# Why do only three of the six potential curves of two P-state atoms have a $1/R^5$ term?

## Question

Two atoms in P states each carry a quadrupole moment, so I expect an interaction $C_5/R^5$ at long range. Without spin–orbit coupling there are $3\times3=9$ orbital states, which for O($^3P$) + O($^3P$) form two $\Sigma^+$, one $\Sigma^-$, two $\Pi$ and one $\Delta$ curve.

If I put both atoms in the state with zero angular momentum about the axis and use the classical energy of two collinear quadrupoles, I get $6\,\Theta_A\Theta_B/(4\pi\varepsilon_0R^5)$. But the result I am trying to reproduce has the factors $9$, $-6$ and $3/2$, together with three zeros. How do these follow from Coulomb's law? Is there a reason for the zeros? And which states of O$_2$ get which coefficient?

## Answer

The interaction couples the degenerate product states, so the first-order energies are the eigenvalues of a $9\times9$ matrix, and your factor 6 is one of its diagonal elements. The zeros arise because the interaction is a tensor of rank 4 with respect to the summed orbital angular momentum of the two atoms. Two P states couple to $L=0$, $1$ or $2$, and of these only $L=2$ can support a tensor of that rank. The steps follow.

### 1. Premises and conventions

1. The atoms are neutral, their nuclei are fixed a distance $R$ apart, and each has a nonrelativistic Hamiltonian without spin–orbit coupling. Atom $A$ is in a term with orbital angular momentum $L_A=1$, spin $S_A$ and parity $\eta_A=\pm1$, and likewise atom $B$.
2. The charge clouds do not overlap. Each lies within a sphere about its nucleus, and the two radii add up to less than $R$. Exchange integrals between the atoms then vanish.
3. The Coulomb interaction between the atoms is treated in first-order degenerate perturbation theory, and the degenerate space is the product of the two terms. This admits two like atoms in the same term. It excludes like atoms in different terms, for which swapping the terms gives further states of the same energy.

The $z$ axis points from $A$ to $B$, and both atoms use parallel axes. Angular momenta are in units of $\hbar$, with Condon–Shortley phases, and $e>0$ is the elementary charge. The orbital product states are written $\lvert M_A,M_B\rangle$. The energy shift is written $E=C_5/R^5$, so a positive $C_5$ means repulsion.

The Coulomb interaction contains no spin operator. Each orbital eigenvalue is therefore shared by all $(2S_A+1)(2S_B+1)$ spin states, and spin can be set aside until the states are labelled.

### 2. Which multipoles survive

Let the charges $e_i$ of atom $A$, nucleus included, sit at $\mathbf a_i$ relative to nucleus $A$, and the charges $e_j$ of atom $B$ at $\mathbf b_j$ relative to nucleus $B$. With $\mathbf R=R\hat{\mathbf z}$, the interaction is

$$
W=\frac1{4\pi\varepsilon_0}\sum_{i\in A}\sum_{j\in B}\frac{e_ie_j}{\lvert\mathbf R+\mathbf b_j-\mathbf a_i\rvert}.
$$

For one pair of charges put $\mathbf s=\mathbf a-\mathbf b$. Premise 2 gives $s<R$, so the Legendre expansion converges:

$$
\frac1{\lvert\mathbf R-\mathbf s\rvert}=\sum_{n=0}^\infty\frac{s^nP_n(\cos\theta_s)}{R^{n+1}}.\tag{1}
$$

Each numerator is a homogeneous polynomial of degree $n$ in the components of $\mathbf s$, and it satisfies Laplace's equation. On inserting $\mathbf s=\mathbf a-\mathbf b$ it splits into parts of degree $k_A$ in $\mathbf a$ and $k_B$ in $\mathbf b$, with $k_A+k_B=n$. The Laplacian with respect to $\mathbf a$ sends different parts to polynomials of different degrees, which cannot cancel one another. Each part is therefore harmonic in $\mathbf a$, and by the same argument in $\mathbf b$.

A homogeneous harmonic polynomial of degree $k$ is a linear combination of the solid harmonics

$$
Z_{km}(\mathbf r)=\sqrt{\frac{4\pi}{2k+1}}\;r^kY_{km}(\theta,\phi).
$$

After the sum over charges, $W$ is thus a sum of products $Q^A_{k_Am}Q^B_{k_Bm'}/R^{k_A+k_B+1}$ of the multipole operators

$$
Q^A_{km}=\sum_{i\in A}e_iZ_{km}(\mathbf a_i),\qquad Q^B_{km}=\sum_{j\in B}e_jZ_{km}(\mathbf b_j).
$$

In first order we need the matrix of each $Q_{km}$ within a single P term, and three rules restrict it:

- For $k=0$ the operator is the total charge, which is zero.
- For odd $k$ the operator has odd parity, so it vanishes between states of the same parity.
- For $k>2$ the triangle rule of the Wigner–Eckart theorem fails, because $1$, $k$ and $1$ cannot form a triangle.

Only $k_A=k_B=2$ remains. Under the premises, the whole first-order interaction is the quadrupole–quadrupole part of the $n=4$ term, proportional to $R^{-5}$.

Higher orders of perturbation theory do not add to $C_5$. For neutral atoms the operator $W$ begins with $k_A=k_B=1$, at $R^{-3}$, so its second-order energy begins at $R^{-6}$.

### 3. The quadrupole–quadrupole operator

For any vector write $r_\pm=r_x\pm ir_y$, so that $r^2=r_z^2+r_+r_-$. From $P_4(x)=(35x^4-30x^2+3)/8$,

$$
s^4P_4(\cos\theta_s)=s_z^4-3s_z^2s_+s_-+\tfrac38s_+^2s_-^2 .
$$

Insert $\mathbf s=\mathbf a-\mathbf b$ and keep the terms of second degree in both $\mathbf a$ and $\mathbf b$:

$$
\begin{aligned}
s_z^4&\to6a_z^2b_z^2,\\
s_z^2s_+s_-&\to a_z^2b_+b_-+b_z^2a_+a_-+2a_zb_z(a_+b_-+a_-b_+),\\
s_+^2s_-^2&\to a_+^2b_-^2+a_-^2b_+^2+4a_+a_-b_+b_-.
\end{aligned}
$$

Adding these with the weights $1$, $-3$ and $3/8$ gives

$$
\begin{aligned}
&6\left(a_z^2-\tfrac12a_+a_-\right)\left(b_z^2-\tfrac12b_+b_-\right)\\
&\quad-6a_zb_z(a_+b_-+a_-b_+)+\tfrac38\left(a_+^2b_-^2+a_-^2b_+^2\right).
\end{aligned}\tag{2}
$$

The solid harmonics of degree 2 are

$$
Z_{20}=r_z^2-\tfrac12r_+r_-,\qquad Z_{2,\pm1}=\mp\sqrt{\tfrac32}\,r_zr_\pm,\qquad Z_{2,\pm2}=\sqrt{\tfrac38}\,r_\pm^2.\tag{3}
$$

The first term of (2) is $6Z_{20}(\mathbf a)Z_{20}(\mathbf b)$. Since $Z_{21}(\mathbf a)Z_{2,-1}(\mathbf b)=-\tfrac32a_zb_za_+b_-$, the products with $m=\pm1$ appear with the coefficient 4. Those with $m=\pm2$ appear with the coefficient 1. Summing over the charges gives the operator

$$
\begin{aligned}
V=\frac1{4\pi\varepsilon_0R^5}\Big[&6Q^A_{20}Q^B_{20}+4\left(Q^A_{21}Q^B_{2,-1}+Q^A_{2,-1}Q^B_{21}\right)\\
&+Q^A_{22}Q^B_{2,-2}+Q^A_{2,-2}Q^B_{22}\Big].
\end{aligned}\tag{4}
$$

The first product is your classical collinear energy. The other four pass one or two units of angular momentum about the axis from one atom to the other.

### 4. The quadrupole operator within a P term

Let $\boldsymbol\ell$ stand for the total orbital angular momentum of one atom, with $\boldsymbol\ell^2=2$ and eigenstates $\lvert\mu\rangle$ of $\ell_z$, where $\mu=1,0,-1$. By the Wigner–Eckart theorem, the matrices of any two rank-2 tensors within this multiplet are proportional. One such tensor is obtained by replacing $\mathbf r$ with $\boldsymbol\ell$ in (3) and symmetrising the products. Calling the constant of proportionality $2q$, we have within the term

$$
\begin{aligned}
Q_{20}&=q\,(3\ell_z^2-2),\\
Q_{2,\pm1}&=\mp\sqrt{\tfrac32}\,q\,(\ell_z\ell_\pm+\ell_\pm\ell_z),\\
Q_{2,\pm2}&=\sqrt{\tfrac32}\,q\,\ell_\pm^2 .
\end{aligned}
$$

Every nonzero matrix element of $\ell_\pm$ in a P term equals $\sqrt2$. The nonzero elements of the quadrupole operator are therefore

$$
\begin{aligned}
\langle\pm1\rvert Q_{20}\lvert\pm1\rangle&=q,&\langle0\rvert Q_{20}\lvert0\rangle&=-2q,\\
\langle\pm1\rvert Q_{2,\pm1}\lvert0\rangle&=-\sqrt3\,q,&\langle0\rvert Q_{2,\pm1}\lvert\mp1\rangle&=\sqrt3\,q,\\
\langle\pm1\rvert Q_{2,\pm2}\lvert\mp1\rangle&=\sqrt6\,q.
\end{aligned}\tag{5}
$$

One number per atom fixes all of them. I define the atomic quadrupole moment $\Theta$ as the expectation value **in the state $\mu=0$**:

$$
\Theta\equiv\langle0\rvert\,\tfrac12\sum_ie_i\left(3z_i^2-r_i^2\right)\lvert0\rangle=-2q.\tag{6}
$$

The constant $q$ is the same expectation value in the state $\mu=1$. Since $\Theta_A\Theta_B=4q_Aq_B$, coefficients quoted in units of $q_Aq_B$ are four times those quoted in units of $\Theta_A\Theta_B$.

### 5. Diagonalisation

Define the energy unit

$$
\kappa=\frac{q_Aq_B}{4\pi\varepsilon_0R^5}=\frac14\,\frac{\Theta_A\Theta_B}{4\pi\varepsilon_0R^5}.
$$

Each product in (4) conserves $M=M_A+M_B$, so the matrix splits into blocks of fixed $M$. The values $\lvert M\rvert=0,1,2$ are the $\Sigma$, $\Pi$ and $\Delta$ states. Equations (4) and (5) are unchanged when all projections change sign, so the blocks $M$ and $-M$ have the same eigenvalues. I call the eigenvectors $\Psi_{LM}$; the meaning of the first index is established in section 6.

**Block $M=2$.** There is one state, $\Psi_{22}=\lvert1,1\rangle$. The first product in (4) gives its energy,

$$
E=6\cdot1\cdot1\,\kappa=6\kappa.
$$

**Block $M=1$.** Take the basis $\lvert1,0\rangle$, $\lvert0,1\rangle$. Both diagonal elements are $6\cdot1\cdot(-2)\kappa=-12\kappa$. The off-diagonal element comes from $4Q^A_{21}Q^B_{2,-1}$:

$$
\langle1,0\rvert V\lvert0,1\rangle=4(-\sqrt3)(\sqrt3)\kappa=-12\kappa.
$$

Hence

$$
V_{M=1}=-12\kappa\begin{pmatrix}1&1\\1&1\end{pmatrix},
$$

with the eigenvectors and eigenvalues

$$
\begin{aligned}
\Psi_{21}&=\tfrac1{\sqrt2}\big(\lvert1,0\rangle+\lvert0,1\rangle\big),&E&=-24\kappa,\\
\Psi_{11}&=\tfrac1{\sqrt2}\big(\lvert1,0\rangle-\lvert0,1\rangle\big),&E&=0.
\end{aligned}
$$

**Block $M=0$.** Take the basis $\lvert1,-1\rangle$, $\lvert0,0\rangle$, $\lvert-1,1\rangle$. The diagonal elements are $6\kappa$, $6(-2)^2\kappa=24\kappa$ and $6\kappa$. The off-diagonal elements are

$$
\begin{aligned}
\langle\pm1,\mp1\rvert V\lvert0,0\rangle&=4(-\sqrt3)(-\sqrt3)\kappa=12\kappa,\\
\langle1,-1\rvert V\lvert-1,1\rangle&=(\sqrt6)(\sqrt6)\kappa=6\kappa.
\end{aligned}
$$

The block is the outer product of one vector with itself:

$$
V_{M=0}=6\kappa\begin{pmatrix}1&2&1\\2&4&2\\1&2&1\end{pmatrix}=6\kappa\begin{pmatrix}1\\2\\1\end{pmatrix}\begin{pmatrix}1&2&1\end{pmatrix}.
$$

The vector $(1,2,1)$ has squared length 6, so its eigenvalue is $36\kappa$. Every vector orthogonal to it has the eigenvalue zero. An orthonormal set is

$$
\begin{aligned}
\Psi_{20}&=\tfrac1{\sqrt6}\big(\lvert1,-1\rangle+2\lvert0,0\rangle+\lvert-1,1\rangle\big),&E&=36\kappa,\\
\Psi_{10}&=\tfrac1{\sqrt2}\big(\lvert1,-1\rangle-\lvert-1,1\rangle\big),&E&=0,\\
\Psi_{00}&=\tfrac1{\sqrt3}\big(\lvert1,-1\rangle-\lvert0,0\rangle+\lvert-1,1\rangle\big),&E&=0.
\end{aligned}
$$

### 6. The reason for the zeros

Let $\mathbf L=\mathbf L_A+\mathbf L_B$, where each atom's orbital angular momentum is taken about its own nucleus. The state $\lvert1,1\rangle$ has $L=2$. Applying the lowering operator $L_-$ to it gives, after normalisation, $\Psi_{21}$ and then $\Psi_{20}$. The state $\Psi_{11}$ has $M=1$ and is orthogonal to $\Psi_{21}$, so it has $L=1$, and lowering it gives $\Psi_{10}$. The remaining state $\Psi_{00}$ has $L=0$. The first index is thus the coupled angular momentum, and the states that shift are the five with $L=2$.

This can be seen without the matrix. The $n=4$ numerator in (1) is $Z_{40}(\mathbf s)$. When $\mathbf a$ and $\mathbf b$ are rotated together, with $\mathbf R$ held fixed, the nine functions $Z_{4m}(\mathbf s)$ transform among themselves as a tensor of rank 4. A rotation preserves the degrees in $\mathbf a$ and in $\mathbf b$ separately, so the parts of degree $(2,2)$ transform in the same way. These rotations are generated by $\mathbf L$. Therefore $V$ is the $m=0$ component of a rank-4 tensor with respect to $\mathbf L$.

The triangle rule now says that $\langle\Psi_{L'M}\rvert V\lvert\Psi_{LM}\rangle$ vanishes unless $L+L'\ge4$. Both $L$ and $L'$ are at most 2, so this requires $L=L'=2$. The four states with $L=0$ or $1$ have no diagonal element and are coupled to no other state of the nine.

Within $L=2$, the Wigner–Eckart theorem makes the energies proportional to the Clebsch–Gordan coefficients $\langle2M;40\vert2M\rangle$. For $\lvert M\rvert=0,1,2$ these stand in the ratio $6:-4:1$, which agrees with $36\kappa$, $-24\kappa$ and $6\kappa$. Expressed through $\Theta$, the result is

$$
\boxed{\;\frac{4\pi\varepsilon_0\,C_5}{\Theta_A\Theta_B}=
\begin{cases}
9,&L=2,\ \Sigma,\\
-6,&L=2,\ \Pi,\\
\tfrac32,&L=2,\ \Delta,\\
0,&L=1\ (\Sigma,\Pi)\text{ and }L=0\ (\Sigma).
\end{cases}\;}\tag{7}
$$

The $\Pi$ and $\Delta$ levels are each twofold degenerate, and $9+2(-6)+2\cdot\tfrac32=0$, so the mean shift over the nine states vanishes. For $\Theta_A\Theta_B>0$, which includes two like atoms in the same term with $\Theta\ne0$, the shifted $\Pi$ level is attractive and the shifted $\Sigma$ and $\Delta$ levels are repulsive.

Your state is a superposition of two eigenstates:

$$
\lvert0,0\rangle=\sqrt{\tfrac23}\,\Psi_{20}-\sqrt{\tfrac13}\,\Psi_{00}.
$$

Its mean energy in units of $\Theta_A\Theta_B/(4\pi\varepsilon_0R^5)$ is $\tfrac23\cdot9+\tfrac13\cdot0=6$, the classical value that you found.

### 7. Symmetry labels

**Reflection.** For each atom, reflection in the $xz$ plane is inversion through its nucleus followed by a rotation through $\pi$ about the $y$ axis. The inversion gives the factor $\eta$, and the rotation takes $\lvert\mu\rangle$ to $(-1)^{1-\mu}\lvert-\mu\rangle$. For the pair,

$$
\sigma_{xz}\lvert M_A,M_B\rangle=\eta_A\eta_B\,(-1)^{M_A+M_B}\lvert-M_A,-M_B\rangle.
$$

Applied to the three vectors with $M=0$, this gives

$$
\sigma_{xz}\Psi_{L0}=\eta_A\eta_B\,(-1)^L\,\Psi_{L0}.
$$

For atoms of equal parity, $\Psi_{20}$ and $\Psi_{00}$ are therefore $\Sigma^+$, and $\Psi_{10}$ is $\Sigma^-$. The factor 9 belongs to one $\Sigma^+$ state, while the second $\Sigma^+$, the $\Sigma^-$ and the second $\Pi$ have $C_5=0$. For atoms of opposite parity the superscripts $+$ and $-$ are interchanged, and (7) holds unchanged.

**Inversion.** Take two like atoms in the same term, with $N$ electrons each, and couple their spins to a total $S$. The electronic state is the antisymmetrised product of the atomic states; by premise 2, antisymmetrising does not alter the energies.

Inversion of the electron coordinates through the midpoint carries each atomic state to the other nucleus and multiplies it by $\eta$, which gives $\eta^2=1$ for the pair. Restoring the original order of the electrons takes $N$ transpositions and gives $(-1)^N=(-1)^{2S_A}$. The two atoms have now exchanged their quantum numbers. By the exchange symmetry of the Clebsch–Gordan coefficients, this multiplies the orbital state by $(-1)^{2-L}$ and the spin state by $(-1)^{2S_A-S}$. Since $4S_A$ is even and $S$ is an integer, the product of the factors is

$$
(-1)^{2S_A}(-1)^{2-L}(-1)^{2S_A-S}=(-1)^{L+S}.\tag{8}
$$

The state is $g$ for even $L+S$ and $u$ for odd $L+S$.

### 8. The moment of an open p shell

To evaluate $\Theta$, add one more premise: the term belongs to a single configuration with one open p shell outside closed shells, and all orbitals of the open shell share one radial function with mean square radius $\langle r^2\rangle$.

The nucleus sits at the origin and the closed shells are spherical, so neither contributes to $Q_{20}$. A p electron with projection $m_l$ contributes $-e\langle r^2\rangle\langle P_2\rangle_{m_l}$. With $x=\cos\theta$ and $P_2(x)=(3x^2-1)/2$, the angular averages are

$$
\begin{aligned}
\langle P_2\rangle_0&=\int_{-1}^1\tfrac32x^2\,P_2(x)\,dx=\tfrac25,\\
\langle P_2\rangle_{\pm1}&=\int_{-1}^1\tfrac34(1-x^2)\,P_2(x)\,dx=-\tfrac15.
\end{aligned}
$$

For each term in the table below, just one determinant has orbital projection 1 and the largest spin projection, so that determinant is the state $\mu=1$. The expectation value $q$ is the sum of the contributions of its occupied orbitals, and $\Theta=-2q$ by (6).

| Term | Occupied $m_l$, spin up | Occupied $m_l$, spin down | $q/(e\langle r^2\rangle)$ | $\Theta/(e\langle r^2\rangle)$ |
|---|---|---|---|---|
| $p^1\ {}^2P$ | $1$ | none | $+1/5$ | $-2/5$ |
| $p^2\ {}^3P$ | $1,0$ | none | $-1/5$ | $+2/5$ |
| $p^4\ {}^3P$ | $1,0,-1$ | $1$ | $+1/5$ | $-2/5$ |
| $p^5\ {}^2P$ | $1,0,-1$ | $1,0$ | $-1/5$ | $+2/5$ |

For two single p electrons, $q_Aq_B=e^2\langle r^2\rangle_A\langle r^2\rangle_B/25$. The $L=2$ states then have

$$
C_5(\Sigma^+,\,\Pi,\,\Delta)=(36,\,-24,\,6)\;\frac{e^2}{4\pi\varepsilon_0}\,\frac{\langle r^2\rangle_A\langle r^2\rangle_B}{25}.\tag{9}
$$

In $p^4\ {}^3P$ the contributions of the three spin-up electrons cancel, and the fourth electron gives the moment of a single p electron. Equation (9) therefore also holds for two $p^4\ {}^3P$ atoms.

### 9. Numerical illustration: O($^3P$) + O($^3P$)

Model each oxygen atom by the configuration $1s^22s^22p^4$, with an assumed round value of $\langle r^2\rangle$ = 2 $a_0^2$ for the 2p shell, where $a_0$ is the Bohr radius. The $p^4$ row of the table gives

$\Theta=-\tfrac25e\langle r^2\rangle$ = −0.800 $ea_0^2$.

With the hartree $E_h=e^2/(4\pi\varepsilon_0a_0)$, the unit of $C_5$ in (7) is

$\Theta^2/(4\pi\varepsilon_0)$ = 0.640 $E_ha_0^5$.

Take the separation $R$ = 10 $a_0$, or 0.529 nm, with the charge of each model atom confined to a radius below $R/2$ to meet premise 2. The two atomic spins of 1 couple to $S=0$, $1$ or $2$, so each of the six orbital curves gives a singlet, a triplet and a quintet. The atoms have equal parity, and (8) fixes the $g$ and $u$ labels.

| $L$ | Terms of O$_2$ | $4\pi\varepsilon_0C_5/\Theta^2$ | $C_5$ in $E_ha_0^5$ | $E$ in meV | $E/hc$ in cm$^{-1}$ |
|---|---|---|---|---|---|
| 2 | $^1\Sigma_g^+,\ {}^3\Sigma_u^+,\ {}^5\Sigma_g^+$ | $9$ | 5.76 | 1.57 | 12.6 |
| 2 | $^1\Pi_g,\ {}^3\Pi_u,\ {}^5\Pi_g$ | $-6$ | −3.84 | −1.04 | −8.43 |
| 2 | $^1\Delta_g,\ {}^3\Delta_u,\ {}^5\Delta_g$ | $3/2$ | 0.960 | 0.261 | 2.11 |
| 1 | $^1\Sigma_u^-,\ {}^3\Sigma_g^-,\ {}^5\Sigma_u^-$ | $0$ | 0 | 0 | 0 |
| 1 | $^1\Pi_u,\ {}^3\Pi_g,\ {}^5\Pi_u$ | $0$ | 0 | 0 | 0 |
| 0 | $^1\Sigma_g^+,\ {}^3\Sigma_u^+,\ {}^5\Sigma_g^+$ | $0$ | 0 | 0 | 0 |

These values are the model's: they rest on the assumed $\langle r^2\rangle$, on the single configuration and on premises 1 to 3, including the absence of spin–orbit coupling. Of the 18 terms, nine have no $R^{-5}$ energy, six are repulsive, and the three terms $^1\Pi_g$, $^3\Pi_u$ and $^5\Pi_g$ are attractive. At the chosen separation the first-order levels span $15\,\Theta^2/(4\pi\varepsilon_0R^5)$ = 2.61 meV, from the attractive $\Pi$ terms to the repulsive $\Sigma^+$ terms.

Compared with your classical collinear energy, which is the mean energy of $\lvert0,0\rangle$ and coincides with none of the eigenvalues, the shifted $\Sigma^+$ curve lies higher, the $\Delta$ curve lies lower, and the shifted $\Pi$ curve is its mirror image below zero. The plot shows these first-order energies against $R$ for the model oxygen atoms, with $\langle r^2\rangle$ held at 2 $a_0^2$. The three $L=2$ curves fan out as $R^{-5}$ when the atoms approach, while the three curves with $L=0$ or $1$ stay together at zero.

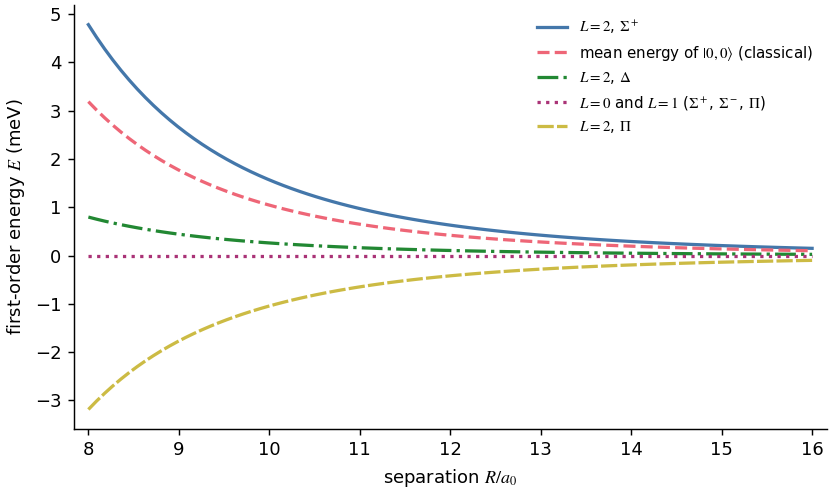

